# Total integrated scatter of mirror and lens surfaces

## Result

A surface with Gaussian height errors of rms $\sigma$ scatters the fraction

$$S=1-e^{-g^2},\qquad g_{\rm m}=\frac{4\pi\sigma}{\lambda},\qquad g_{\rm l}=\frac{2\pi|n-1|\sigma}{\lambda}$$

of the power in a smooth surface's specular beam. Subscript m denotes reflection from a mirror, l transmission through a lens surface of index $n$ in air (index 1). At equal $\sigma/\lambda$ and small $g$, the mirror scatters $\rho=4/(n-1)^2$ times as much as the lens surface.

The premises are:

- A scalar plane wave of wavelength $\lambda$ arrives at normal incidence.
- The surface is a thin phase screen; scattering angles $\theta$, measured in air, are small.
- The heights $h$ form a stationary, zero-mean Gaussian field with covariance $\sigma^2e^{-r^2/\ell^2}$ at separation $r$.

Let $S_N$ be the fraction scattered by $N$ independent surfaces of equal $g$, and $\theta_{\rm rms}$ the rms angle of singly reflected or transmitted scattered light. Let $F$ be that light's share within a cone of half-angle $\Theta$, for $g\to0$. Define $\theta_0=\lambda/(\pi\ell)$ and $u=\Theta/\theta_0$.

| Quantity | Parameter | Small | Large | Crossover |
|---|---|---|---|---|
| $S$ | $g$ | $g^2-g^4/2$ | $1-e^{-g^2}$ | $g^2=\ln2$ |
| $S_{\rm m}/S_{\rm l}$, $1<n<3$ | $\sigma/\lambda$ | $\rho[1-(1-1/\rho)g_{\rm m}^2/2]$ | $1+e^{-g_{\rm l}^2}$ | $g_{\rm m}=1$ and $g_{\rm l}=1$, for $\rho\gg1$ |
| $S_N$ | $Ng^2$ | $Ng^2-N^2g^4/2$ | $1-e^{-Ng^2}$ | $N=\ln2/g^2$ |
| $\theta_{\rm rms}/\theta_0$ | $g$ | $1+g^2/4$ | $g(1+e^{-g^2}/2)$ | $g=1$ |
| $F$ | $u\propto\ell$ | $u^2-u^4/2$ | $1-e^{-u^2}$ | $u^2=\ln2$ |

## Proof

**Dimensions.** Three lengths and one index leave the groups $\sigma/\lambda$, $\ell/\lambda$ and $n$. A height $h$ changes the optical path by $2h$ in reflection and $(n-1)h$ in transmission. The phase $\phi$ is therefore Gaussian with variance $g^2$, and the specular amplitude is

$$\langle e^{i\phi}\rangle=\int_{-\infty}^{\infty}\frac{e^{i\phi-\phi^2/2g^2}}{\sqrt{2\pi}\,g}\,d\phi=e^{-g^2/2}.$$

Since $|e^{i\phi}|=1$, Parseval's theorem conserves total power, giving $S=1-e^{-g^2}$, independent of $\ell$.

**Roughness and surface count.** Each independent surface multiplies the mean field by $e^{-g^2/2}$, so $S_N=1-e^{-Ng^2}$. The function $1-e^{-y}=y-y^2/2+\dots$ reaches one half at $y=\ln2$, which gives the first and third rows.

**Index.** Since $g_{\rm m}^2=\rho g_{\rm l}^2$,

$$\frac{S_{\rm m}}{S_{\rm l}}=\frac{1-e^{-g_{\rm m}^2}}{1-e^{-g_{\rm m}^2/\rho}},$$

which equals 1 at $n=3$. Expansion in $g_{\rm m}^2$, or in $e^{-g_{\rm l}^2}$ for $\rho>1$, gives the second row. For $1\ll g_{\rm m}^2\ll\rho$ the ratio is approximately $1/g_{\rm l}^2$, which meets the plateaus $\rho$ and 1 at the stated crossovers.

The mirror's excess scatter fades as the roughness grows: for an assumed index $n$ = 1.5 and for $n=2$, the ratio $S_{\rm m}/S_{\rm l}$ at equal $\sigma/\lambda$ falls from the plateau $\rho$ to 1, while for $n=3$ it stays at 1 throughout. The vertical lines mark $g_{\rm m}=1$, where the mirror's scatter begins to saturate, and $g_{\rm l}=1$ for $n$ = 1.5, where that of the lens surface does.

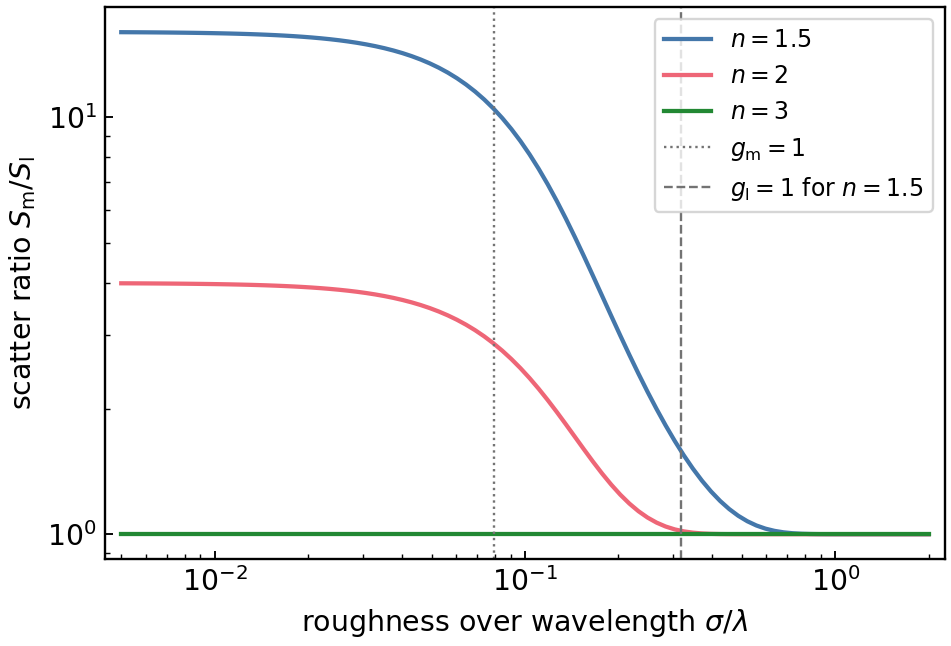

**Correlation length.** The phase difference between two points has variance $2g^2(1-e^{-r^2/\ell^2})$, so the field correlation is

$$\exp\left[-g^2\left(1-e^{-r^2/\ell^2}\right)\right]=e^{-g^2}\sum_{j=0}^{\infty}\frac{g^{2j}}{j!}e^{-jr^2/\ell^2}.$$

The term $j=0$ is specular. Fourier transformation at spatial frequency $\theta/\lambda$ turns each other term into a halo proportional to $e^{-\theta^2/(j\theta_0^2)}$, with mean-square angle $j\theta_0^2$. The Poisson weights have mean $g^2$, hence

$$\theta_{\rm rms}=\frac{g\,\theta_0}{\sqrt{1-e^{-g^2}}}.$$

Expansion gives the fourth row, whose asymptotes meet at $g=1$. For a mirror at large $g$, $\theta_{\rm rms}\to4\sigma/\ell$, independent of wavelength. As $g\to0$ the halo $j=1$ dominates, and integration over the cone gives $F=1-e^{-u^2}$.

## Numbers

Model a Mo/Si mirror by assuming that all layers share one height profile. At $\lambda$ = 13.5 nm and $\sigma$ = 0.1 nm, $g_{\rm m}$ = 0.0931 and $S$ = 0.863 %, against 0.866 % from the leading term. Half the light is scattered at $\sigma$ = 0.894 nm, or after about 80 mirrors. An assumed train of 6 mirrors scatters 5.07 %.

An assumed $\ell$ = 1000 nm gives $\theta_{\rm rms}$ = 0.00431 rad. An assumed cone of $\Theta$ = 0.005 rad collects $F$ = 0.74, with the crossover at $\ell$ = 716 nm.

A model lens surface of equal roughness, with assumed index 1.5 and assumed wavelength $\lambda_{\rm l}$ = 193 nm, scatters the fraction 2.65 × 10⁻⁶. The mirror scatters 3300 times as much: to leading order, a factor $\rho$ = 16 from the path difference times $(\lambda_{\rm l}/\lambda)^2$ = 204 from the wavelength.